\section*{Closed solution of the exponentially graded junction}

\subsection*{Premises and conventions}

\begin{itemize}
\item The junction is one-dimensional. The coordinate $x$ runs from the p side to the n side, and the metallurgical junction is at $x=0$. The permittivity $\varepsilon$ is constant, and $q>0$ is the elementary charge.
\item The dopants are fully ionised, with net concentration
\begin{equation}
N_D-N_A=N_B\left(1-e^{-x/L}\right),\qquad N_B>0,\quad L>0 .
\label{eq:profile}
\end{equation}
This is negative for $x<0$ and positive for $x>0$. The profile holds over the whole depleted region.
\item Depletion approximation: for $-x_p<x<x_n$ the charge density is $\rho=q(N_D-N_A)$. The field $E$, counted positive along $+x$, vanishes at both edges. There is no sheet charge.
\item $V=\psi(x_n)-\psi(-x_p)>0$ is the total electrostatic potential difference between the edges, with $E=-d\psi/dx$.
\end{itemize}

Define the depletion width and its scaled value,
\begin{equation}
W=x_p+x_n,\qquad w=W/L>0 .
\end{equation}

\subsection*{Step 1: edges from neutrality}

Gauss's law reads $dE/dx=\rho/\varepsilon$. Since $E$ vanishes at both edges, the total charge is zero:
\begin{equation}
0=\int_{-x_p}^{x_n}\left(1-e^{-x/L}\right)dx
=W+L\left(e^{-x_n/L}-e^{x_p/L}\right).
\end{equation}
Insert $x_n=W-x_p$, so that $e^{-x_n/L}=e^{x_p/L}e^{-w}$, and divide by $L$:
\begin{equation}
w=e^{x_p/L}\left(1-e^{-w}\right).
\end{equation}
Hence
\begin{equation}
\boxed{\,e^{x_p/L}=A(w)\equiv\frac{w}{1-e^{-w}}\,},\qquad
x_p=L\ln A,\qquad x_n=W-L\ln A .
\label{eq:edge}
\end{equation}
The n-side edge obeys
\begin{equation}
e^{-x_n/L}=A\,e^{-w}=g(w)\equiv\frac{w}{e^{w}-1},\qquad A=w+g .
\label{eq:g}
\end{equation}
For $u\neq0$, $e^u>1+u$. With $u=-w$ this gives $A>1$, and with $u=w$ it gives $g<1$. Both $x_p$ and $x_n$ are therefore positive, as the sign convention requires.

\subsection*{Step 2: field}

Integrate Gauss's law from the p-side edge:
\begin{equation}
E(x)=\frac{qN_BL}{\varepsilon}\left[\frac{x+x_p}{L}+e^{-x/L}-A\right].
\end{equation}
The slope of $E$ is negative for $x<0$ and positive for $x>0$, and $E$ is zero at both edges. So $E<0$ inside the region, and $|E|$ peaks at $x=0$:
\begin{equation}
E_m=|E(0)|=\frac{qN_BL}{\varepsilon}\left(A-1-\ln A\right).
\label{eq:peak}
\end{equation}

\subsection*{Step 3: potential difference}

Let $s=x+x_p$ be the distance from the p-side edge. Integration by parts gives
\begin{equation}
V=-\int_0^W E\,ds=-\Big[sE\Big]_0^W+\int_0^W s\,\frac{dE}{ds}\,ds
=\frac1\varepsilon\int_0^W s\,\rho\,ds .
\end{equation}
The bracket vanishes because $s=0$ at the lower limit and $E=0$ at the upper one. In terms of $s$, $e^{-x/L}=A\,e^{-s/L}$. With $u=s/L$,
\begin{equation}
V=\frac{qN_BL^2}{\varepsilon}\int_0^w u\left(1-A\,e^{-u}\right)du
=\frac{qN_BL^2}{\varepsilon}\left\{\frac{w^2}{2}-A\left[1-(1+w)e^{-w}\right]\right\}.
\end{equation}
The second term simplifies with \eqref{eq:edge} and \eqref{eq:g}:
\begin{equation}
A\left[(1-e^{-w})-w\,e^{-w}\right]=w-w\,\frac{w\,e^{-w}}{1-e^{-w}}=w-wg .
\end{equation}
Denote the scaled potential by $f$. Then
\begin{equation}
f(w)=\frac{w^2}{2}-w+\frac{w^2}{e^w-1}.
\label{eq:fexp}
\end{equation}
Since
\begin{equation}
\frac1{e^w-1}=\frac12\left(\coth\frac w2-1\right),
\end{equation}
the terms $\pm w^2/2$ cancel, and
\begin{equation}
\boxed{\,V=V_0\,f(w),\quad V_0=\frac{qN_BL^2}{\varepsilon},\quad
f(w)=\frac{w^2}{2}\coth\frac w2-w\,}.
\label{eq:result}
\end{equation}
Equations \eqref{eq:edge} and \eqref{eq:result} give the edges and the potential difference in closed form, with $w$ as parameter.

\subsection*{Step 4: one width for each potential difference}

Differentiating $g$ gives
\begin{equation}
g'=\frac1{e^w-1}-\frac{w\,e^w}{(e^w-1)^2}=\frac{g(1-A)}{w}.
\end{equation}
From \eqref{eq:fexp}, $f=w^2/2-w+wg$. Therefore
\begin{equation}
f'=w-1+g+wg'=(A-1)+g(1-A)=(1-g)(A-1)>0 .
\end{equation}
Moreover $f\to0$ for $w\to0$ and $f\to\infty$ for $w\to\infty$. Each $V>0$ thus fixes one $w$.

A bracket for this root follows from $0<g<1$:
\begin{equation}
\frac{w^2}{2}-w<f(w)<\frac{w^2}{2}.
\end{equation}
Set $f(w)=v\equiv V/V_0$. The right inequality gives $w>\sqrt{2v}$. The left one gives $(w-1)^2<1+2v$. Together,
\begin{equation}
\sqrt{2v}<w<1+\sqrt{1+2v}.
\label{eq:bracket}
\end{equation}

\subsection*{Step 5: limits}

\paragraph{Small $w$: linear grade.}
With $\coth z=1/z+z/3+O(z^3)$ and $z=w/2$,
\begin{equation}
f(w)=\frac{w^2}{2}\left[\frac2w+\frac w6+O(w^3)\right]-w=\frac{w^3}{12}+O(w^5).
\end{equation}
The slope of the net doping at $x=0$ is $a=N_B/L$, so the leading term is
\begin{equation}
V\simeq\frac{q\,a\,W^3}{12\,\varepsilon}.
\end{equation}
This is the law of the linearly graded junction. The edges follow from rewriting \eqref{eq:edge} as
\begin{equation}
\frac{x_p}{L}=\frac w2-\ln\frac{\sinh(w/2)}{w/2}.
\end{equation}
The logarithm is of order $w^2$, so $x_p/W\to1/2$ and the depletion becomes symmetric.

\paragraph{Large $w$: one-sided abrupt junction.}
In \eqref{eq:fexp} the last term tends to zero, so
\begin{equation}
f(w)-\left(\frac{w^2}{2}-w\right)\to0 .
\end{equation}
The leading term gives $V\simeq qN_BW^2/(2\varepsilon)$, the law of a one-sided abrupt junction with doping $N_B$. The term $-w$ is the first correction from the grade. Also $x_p/W=(\ln A)/w\to0$, so the fraction of the width on the p side vanishes.

\subsection*{Numerical illustration: silicon base--collector junction}

Take $N_B=10^{16}~\mathrm{cm^{-3}}$, $L=50~\mathrm{nm}$ and a prescribed total potential difference $V=1~\mathrm{V}$. The relative static permittivity of Si at 300~K is $11.7$ (compiled value, Ioffe Institute).

The voltage scale and the scaled potential are
\begin{equation}
V_0=0.0387~\mathrm{V},\qquad v=V/V_0=25.9 .
\end{equation}
The bracket \eqref{eq:bracket} becomes $7.192<w<8.261$. Solving $f(w)=v$ inside it gives
\begin{equation}
w=8.259,\qquad W=wL=413~\mathrm{nm}.
\end{equation}
From \eqref{eq:edge}, $A=8.261$, and the edges lie at
\begin{equation}
x_p=106~\mathrm{nm},\qquad x_n=307~\mathrm{nm}.
\end{equation}
The peak field from \eqref{eq:peak} is
\begin{equation}
E_m=3.98 \times 10^{4}~\mathrm{V/cm}.
\end{equation}
For the same $V$, the linear-grade law gives a width of $339$~nm and the leading abrupt law gives $360$~nm. Both are smaller than the $W$ obtained from \eqref{eq:result}.

The total potential difference $V$ is varied in the figure, which shows the depletion width $W$ from the closed solution and from the two limiting laws, with $N_B=10^{16}~\mathrm{cm^{-3}}$ and $L=50~\mathrm{nm}$ held fixed. The closed solution nearly coincides with the linear-grade law at the low end and approaches the leading abrupt law at the high end. It lies above both throughout, most visibly around their crossing.

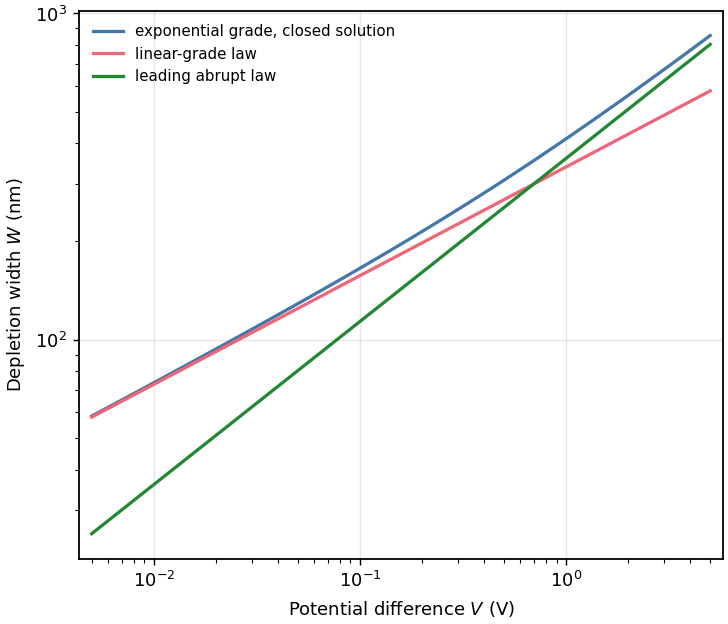

